Bohm–Staver sound velocity

In a metal modelled as a fluid of ions in a degenerate electron gas, a long longitudinal wave travels with the velocity

c = v_F √(Z m / (3M)).

Here v_F is the Fermi velocity, m the electron mass, M the ion mass and Z the number of conduction electrons per ion. The derivation below screens the plasma oscillation of the ions. A second route then obtains the same velocity from the compressibility of the electron gas.

1. Conventions and premises

SI units are used. The elementary charge e is positive, so an electron has charge −e and an ion has charge +Ze. The electric potential is φ. The wave runs along x with wave number q > 0 and angular frequency ω. Wave quantities vary as exp[i(qx − ωt)], and the physical fields are the real parts. The Fermi energy E_F is the kinetic energy at the Fermi surface.

(P1) The ions form a continuous fluid with uniform equilibrium number density nᵢ. The force on them is that of the mean electric field; core repulsion and ion pressure are left out.

(P2) The electrons are free spin-1/2 particles at zero temperature with mean density n = Z nᵢ. They interact through the mean electrostatic potential; exchange and correlation are left out.

(P3) At each instant the electrons are in equilibrium with the potential of that instant. This requires ω/q to be small compared with v_F, a condition checked in section 6.

(P4) The wave is long: q is small compared with k_F, the Fermi wave number, and with nᵢ^(1/3). The first condition permits a local relation between electron density and potential, the second permits the fluid picture of the ions.

(P5) The amplitude is small, and all equations are kept to first order in the ion displacement u(x,t), which points along x.

2. Motion of the ions

Ions that occupied a slab of width dx occupy the width dx (1 + ∂u/∂x) after displacement. Their number is conserved, so the density becomes nᵢ/(1 + ∂u/∂x). To first order its change is

δnᵢ = −nᵢ ∂u/∂x = −i q nᵢ u.   (1)

The electric field is −∂φ/∂x, and Newton's law for one ion reads

M ∂²u/∂t² = −Ze ∂φ/∂x,   that is   −M ω² u = −i q Ze φ.   (2)

A relation between φ and δnᵢ closes this pair of equations.

3. The bare ionic plasma mode

For this section alone, replace P3 by the condition that the electron density stays uniform. The equilibrium charges cancel because n = Z nᵢ, so the charge density of the wave is Ze δnᵢ. Poisson's equation, −ε₀ ∂²φ/∂x² = Ze δnᵢ, gives

φ_bare = Ze δnᵢ / (ε₀ q²).   (3)

Insert (1) into (3) and the result into (2). Since i · (−i) = 1,

M ω² u = Z² e² nᵢ u / ε₀.

The ions therefore oscillate at the ionic plasma frequency Ω_p, given by

Ω_p² = Z² e² nᵢ / (ε₀ M) = Z e² n / (ε₀ M).   (4)

This frequency does not depend on q, so the bare mode is not a sound wave.

4. Response of the electrons

P3 is now restored. Per unit volume, the two spin directions together have 2 · 4πk² dk/(2π)³ = k² dk/π² states between k and k + dk. Filling them up to k_F gives

n = k_F³ / (3π²),   E_F = ħ² k_F² / (2m) = ħ² (3π² n)^(2/3) / (2m).   (5)

Because E_F is proportional to n^(2/3),

dE_F/dn = 2E_F / (3n).   (6)

In equilibrium the electrochemical potential μ is the same everywhere. By P4 the electrons at each point have the Fermi energy that belongs to their local density, so

μ = E_F(n + δn_e) − eφ.

Expand this to first order and average over one wavelength. The averages of δn_e and φ vanish, so μ keeps its unperturbed value E_F(n). What remains is

(dE_F/dn) δn_e = eφ,   hence   δn_e = 3n e φ / (2E_F).   (7)

The sign is as required: electrons gather where the potential is positive.

5. Screening and the dispersion relation

The charge density is now Ze δnᵢ − e δn_e. Poisson's equation becomes

ε₀ q² φ = Ze δnᵢ − (3n e² / (2E_F)) φ.

Define the Thomas–Fermi wave number k_TF by

k_TF² = 3n e² / (2 ε₀ E_F).   (8)

Collecting the terms in φ gives

φ = Ze δnᵢ / [ε₀ (q² + k_TF²)].   (9)

Division of (3) by (9) yields the static dielectric function of the electrons:

ε(q) = φ_bare/φ = 1 + k_TF²/q².   (10)

Now insert (1) into (9) and the result into (2):

M ω² u = Z² e² nᵢ q² u / [ε₀ (q² + k_TF²)].

With (4) this is

ω² = Ω_p² / ε(q) = Ω_p² q² / (q² + k_TF²).   (11)

The restoring force of the plasma oscillation is thus divided by ε(q). Since ε(q) grows as 1/q² for q → 0, the frequency falls to zero in proportion to q, and the plasma mode becomes an acoustic mode.

6. The sound velocity

The sound velocity is the limit of ω/q for q → 0. From (11) it is c = Ω_p/k_TF. Equations (4) and (8) then give

c² = [Z e² n / (ε₀ M)] · [2 ε₀ E_F / (3n e²)] = 2Z E_F / (3M).

The factors e², ε₀ and n cancel; the density remains through E_F. With E_F = m v_F²/2,

c = v_F √(Z m / (3M)).   (12)

Premise P3 can now be checked. By (11), ω/q = Ω_p/√(q² + k_TF²), which is smaller than c for every q > 0. Hence ω/(q v_F) is smaller than √(Z m/(3M)), and the premise is consistent when Z m is small compared with 3M. Premise P4 is met because the limit q → 0 is taken.

Compared with the sound line ω = cq and the bare plasma frequency Ω_p, the screened frequency (11) follows the sound line at small q, then bends below it and stays under Ω_p. Frequencies are plotted in units of Ω_p against q/k_TF, so that no parameter of the metal remains. Where q is not small compared with k_F and nᵢ^(1/3), the curve only continues formula (11) beyond premise P4.

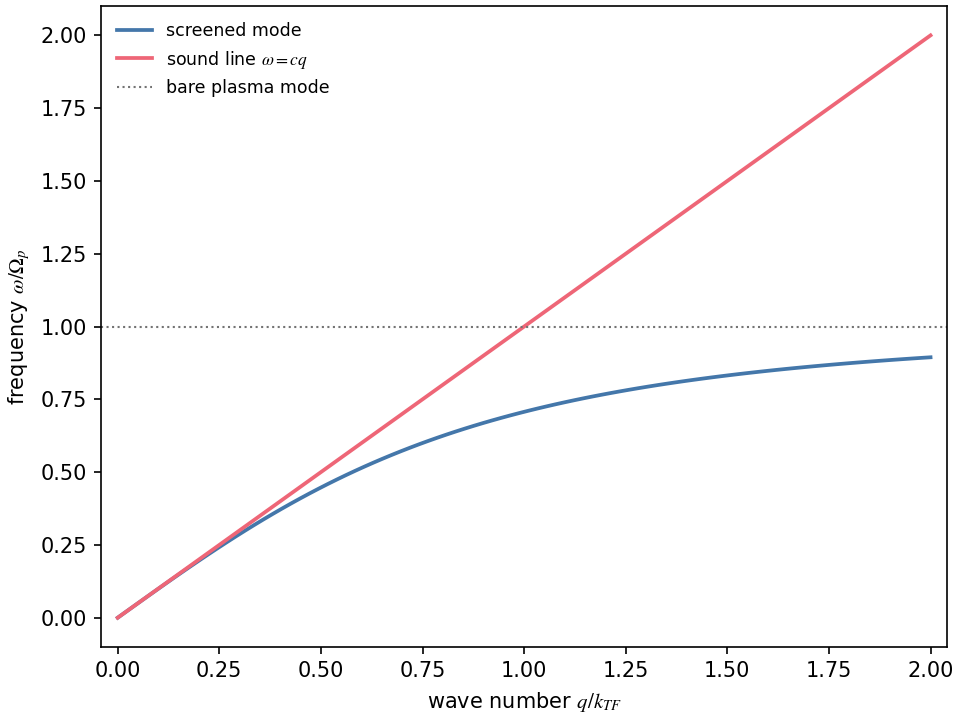

7. The same velocity from the bulk modulus

Consider N electrons in a volume V. With the density of states of section 4, the energy per volume is

∫₀^k_F (ħ²k²/2m)(k²/π²) dk = ħ² k_F⁵ / (10π² m) = (3/5) n E_F.

The total energy is therefore U = (3/5) N E_F. At fixed N, E_F is proportional to V^(−2/3), so the pressure is

P = −dU/dV = (2/3) U/V = (2/5) n E_F.   (13)

This pressure is proportional to V^(−5/3), and the bulk modulus of the electron gas is

B = −V dP/dV = (5/3) P = (2/3) n E_F.   (14)

The link to the wave is the force on the ions. Per unit volume it is −nᵢ Ze ∂φ/∂x = −n e ∂φ/∂x. Equation (7) turns this into −n (dE_F/dn) ∂δn_e/∂x. From (13), P is proportional to n^(5/3), so dP/dn = (2/3) E_F, which by (6) equals n dE_F/dn. The force density is therefore

−(dP/dn) ∂δn_e/∂x = −∂P/∂x.

The electric field thus hands the pressure gradient of the electrons on to the ions.

Equations (7), (8) and (9) also give the degree to which the electrons follow the ions:

δn_e / (Z δnᵢ) = k_TF² / (q² + k_TF²).   (15)

This ratio tends to 1 for q → 0. In that limit δn_e = Z δnᵢ = −n ∂u/∂x by (1). Let ρ = nᵢ M = nM/Z be the mass density of the ions. The equation of motion per unit volume becomes

ρ ∂²u/∂t² = n (dP/dn) ∂²u/∂x² = B ∂²u/∂x².

This is a wave equation with the velocity √(B/ρ), so

ρ c² = B = (2/3) n E_F.   (16)

Substituting ρ = nM/Z returns c² = 2Z E_F/(3M), in agreement with section 6. In this model the ions supply the inertia and the electron gas supplies the stiffness.

8. Scaling with mass and density

From (5), v_F = ħk_F/m = ħ(3π² n)^(1/3)/m. Equation (12) becomes

c = ħ (3π² n)^(1/3) √(Z / (3 m M)).   (17)

At fixed Z the velocity scales as n^(1/3) M^(−1/2). For two metals 1 and 2 with equal Z,

c₁/c₂ = (M₂/M₁)^(1/2) · (n₁/n₂)^(1/3).   (18)

The first factor expresses the inertia of a single ion. The second is the ratio of the Fermi velocities.

9. Numerical illustration: Li and Cs

Take two model metals whose ions are given the atomic masses of Li and Cs, 6.94 amu and 132.91 amu. Each has an assumed valence Z = 1. The assumed electron densities are 5 × 10²² cm⁻³ for the Li model and 10²² cm⁻³ for the Cs model. The results below belong to these models.

Equations (5), (12), (14) and ρ = nM/Z give:

Quantity | Li model | Cs model
E_F (eV) | 4.95 | 1.69
v_F (km/s) | 1320 | 772
c/v_F | 0.00513 | 0.00117
B (GPa) | 26.4 | 1.81
ρ (kg/m³) | 576 | 2210
c (km/s) | 6.77 | 0.905

In both models c/v_F is below one hundredth, so P3 is consistent.

The ratio of the sound velocities is c_Li/c_Cs = 7.48. By (18) it is the product of a mass factor (M_Cs/M_Li)^(1/2) = 4.38 and a density factor (n_Li/n_Cs)^(1/3) = 1.71. The mass factor is the larger of the two.

Equation (16) divides the same ratio differently. The Li model has the larger bulk modulus, with B_Li/B_Cs = 14.6, and the smaller mass density, with ρ_Li/ρ_Cs = 0.261. Both differences make its sound faster, and √[(B_Li/B_Cs)/(ρ_Li/ρ_Cs)] = 7.48 reproduces the ratio of the velocities.